# Pressure coefficient of the transition temperature for a zone-centre soft mode

## Statement

A zone-centre polar mode has short-range stiffness $R\propto r^{-m}$ with $m>3$ and is destabilised by a dipolar term $D\propto r^{-3}$, where $r$ is the cell edge. Let $B$ be the bulk modulus, let $A$ be the thermal stiffening per kelvin in the classical range, and define

$$s(p)=\frac{mR-3D}{3BA}. \tag{1}$$

Under the premises below, and with $mR>3D$ at $p=0$:

1. **Classical range.** $dT_c/dp=-s<0$, so $T_c$ falls linearly to first order in $p/B$.
2. **Quantum range.** $T_c$ reaches zero at a finite pressure $p_c$, and near it
$$T_c\simeq\frac1\pi\sqrt{6\,\theta\,s(p_c)\,(p_c-p)}, \tag{2}$$
with infinite slope at $p_c$. Here $\theta$ is the cutoff temperature of the soft branch.
3. **Tilt modes.** If the short-range term destabilises and the long-range term stabilises, the sign reverses: $dT_c/dp>0$.

## Premises and conventions

- **Elasticity.** The crystal is cubic and under hydrostatic pressure $p$, counted positive in compression. $B$ is constant, and $r$ depends on $p$ alone. $R$ and $D$ are positive force constants.
- **Soft branch.** $\omega_q^2=\omega_0^2+v^2q^2$ for $q<q_D$, where the sphere of radius $q_D$ holds one mode per cell. The mode has reduced mass $\mu$.
- **Anharmonicity.** The mean-square mode displacement $\langle u^2\rangle$ stiffens the mode self-consistently, with a constant $\kappa>0$:
$$\mu\omega_0^2=R-D+\kappa\langle u^2\rangle. \tag{3}$$
- **Fixed parameters.** $\mu$, $v$, $q_D$ and $\kappa$ do not depend on pressure or temperature.
- **Transition.** $T_c$ is the temperature at which $\omega_0$ vanishes on cooling.

## Proof

### Step 1: the thermal term at the transition

A harmonic oscillator of frequency $\omega_q$ has mean-square displacement $(\hbar/2\mu\omega_q)\coth(\hbar\omega_q/2k_BT)$. Averaging over the sphere gives

$$\langle u^2\rangle=\frac{3}{q_D^3}\int_0^{q_D}q^2\,\frac{\hbar}{2\mu\omega_q}\coth\frac{\hbar\omega_q}{2k_BT}\,dq .$$

At the transition $\omega_q=vq$. With $x=q/q_D$ and

$$\theta=\frac{\hbar vq_D}{k_B},\qquad A=\frac{3\kappa k_B}{\mu v^2q_D^2},$$

the stiffening becomes $\kappa\langle u^2\rangle=A\,\tau(T)$, where

$$\tau(T)=\frac{\theta}{2}\int_0^1x\coth\frac{\theta x}{2T}\,dx. \tag{4}$$

For $T\gg\theta$ the hyperbolic cotangent tends to $2T/(\theta x)$, so $\tau\to T$. The thermal term is then $AT$.

Setting $\omega_0=0$ in (3) gives the transition condition

$$G(p)\equiv\frac{D-R}{A}=\tau(T_c). \tag{5}$$

This condition does mark the stability limit. At fixed $T$, the right side of (3) decreases as $\omega_0^2$ grows, because $\omega^{-1}\coth(\hbar\omega/2k_BT)$ decreases with $\omega$. The left side increases without bound. A solution with $\omega_0^2>0$ therefore exists if and only if the right side is positive at $\omega_0=0$, that is, if $\tau(T)>G$. Since $\tau$ increases with $T$ (Step 3), this means $T>T_c$.

### Step 2: the effect of pressure on the force constants

From $B=-V\,dp/dV$ and $V\propto r^3$ follows

$$\frac{dr}{dp}=-\frac{r}{3B}.$$

The power laws give $dR/dr=-mR/r$ and $dD/dr=-3D/r$. Hence

$$\frac{dR}{dp}=\frac{mR}{3B},\qquad \frac{dD}{dp}=\frac{D}{B},\qquad \frac{dG}{dp}=-\frac{mR-3D}{3BA}=-s. \tag{6}$$

With subscript 0 for zero pressure, integration gives

$$R=R_0e^{mp/3B},\qquad D=D_0e^{p/B}. \tag{7}$$

Because $m>3$, the ratio $R/D$ grows with pressure. The inequality $mR>3D$, once true at $p=0$, therefore holds for every $p>0$.

### Step 3: the slope at any temperature

Differentiating (4) under the integral, with $y=\theta x/2T$, gives

$$\tau'(T)=\int_0^1\left(\frac{y}{\sinh y}\right)^2dx. \tag{8}$$

Since $0<y/\sinh y<1$ for $y>0$, we have $0<\tau'<1$ at every $T>0$. Differentiating (5) along the transition line and using (6) gives

$$\frac{dT_c}{dp}=-\frac{s}{\tau'(T_c)}. \tag{9}$$

For $T_c\gg\theta$, $y\to0$ and $\tau'\to1$, so

$$\frac{dT_c}{dp}=-\frac{mR-3D}{3BA}.$$

This is result 1. In this range $D=R+AT_c$, so the sign condition $mR>3D$ can also be written $(m-3)R>3AT_c$.

### Step 4: the square-root law

Inserting $\coth y=1+2/(e^{2y}-1)$ into (4) and substituting $t=\theta x/T$ gives

$$\tau(T)=\frac{\theta}{4}+\frac{T^2}{\theta}\int_0^{\theta/T}\frac{t\,dt}{e^t-1}. \tag{10}$$

The first term is the zero-point part. As $T\to0$ the integral tends to $\pi^2/6$, so

$$\tau(T)\simeq\frac{\theta}{4}+\frac{\pi^2T^2}{6\theta}. \tag{11}$$

The quadratic law comes from the gapless branch $\omega_q=vq$ in three dimensions.

Suppose $G(0)>\theta/4$, so that $T_c>0$ at zero pressure. By (6) and (7), $G$ decreases steadily and without lower bound. It therefore equals $\theta/4$ at exactly one pressure $p_c$, where $T_c=0$. Expanding about this pressure,

$$G(p)\simeq\frac{\theta}{4}+s(p_c)(p_c-p).$$

Equating this to (11) yields

$$\frac{\pi^2T_c^2}{6\theta}=s(p_c)(p_c-p),$$

which is (2). Its derivative is $-T_c/[2(p_c-p)]$, which diverges as $(p_c-p)^{-1/2}$. This is result 2.

### Step 5: tilt modes

Model a tilt mode by exchanging the signs of the two harmonic terms, with $q$ measured from the wave vector of the mode:

$$\mu\omega_0^2=-R+D+\kappa\langle u^2\rangle.$$

The transition condition is now $(R-D)/A=\tau(T_c)$, and (6) gives $dT_c/dp=+s/\tau'(T_c)$. Substituting $D=R-A\tau$,

$$mR-3D=(m-3)R+3A\tau>0.$$

For $m>3$ the coefficient is thus positive without a further condition. This is result 3.

## Numerical illustration: a BaTiO₃-type model

The model crystal has these assumed parameters:

| Quantity | Assumed value |
|---|---|
| $m$ | 10 |
| $B$ | 150 GPa |
| $R_0/A$ | 3400 K |
| $D_0/A$ | 3800 K |
| $\theta$ | 200 K |

Its cell edge is that of a cube with the volume $a^2c$ of tetragonal BaTiO₃. The compiled values at 300 K (listed by Wikipedia) are $a=$ 3.994 Å and $c=$ 4.034 Å, which give $r=$ 4.007 Å.

**Zero pressure.** The classical condition gives $T_c=(D_0-R_0)/A=$ 400 K and the slope

$$-\frac{mR_0-3D_0}{3BA}=$$ −50.2 K/GPa.

With the full function $\tau$, (5) gives $T_c=$ 397 K, and (9) gives a slope of −50.6 K/GPa. The edge shortens at the rate $r/3B=$ 0.00891 Å/GPa.

**Critical pressure.** Without the zero-point term, $T_c$ would vanish where $R=D$, at

$$p=\frac{3B}{m-3}\ln\frac{D_0}{R_0}=$$ 7.15 GPa.

With it, the condition $G(p_c)=\theta/4$ gives the lower value $p_c=$ 6.33 GPa.

**Near the critical pressure.** There $s(p_c)=$ 60.5 K/GPa. At 0.05 GPa below $p_c$, the square-root law (2) gives $T_c=$ 19.2 K, and numerical solution of (5) gives 19.2 K. The slope from (2) is −192 K/GPa, steeper than the zero-pressure slope by a factor of 3.8.

The transition temperature $T_c$ is plotted against pressure up to just below $p_c$, from the full condition (5), its classical limit $\tau=T$ and the square-root law (2), with $m=$ 10, $B=$ 150 GPa, $R_0/A=$ 3400 K, $D_0/A=$ 3800 K and $\theta=$ 200 K held fixed. The full curve starts close to the classical one, then bends down and merges with the square-root law as it falls towards zero. The classical curve is still near $\theta/4=$ 50 K there.

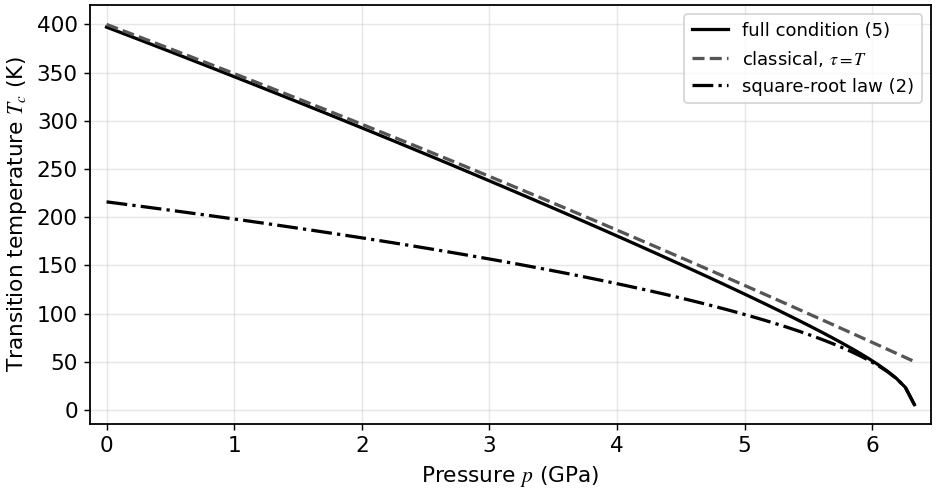

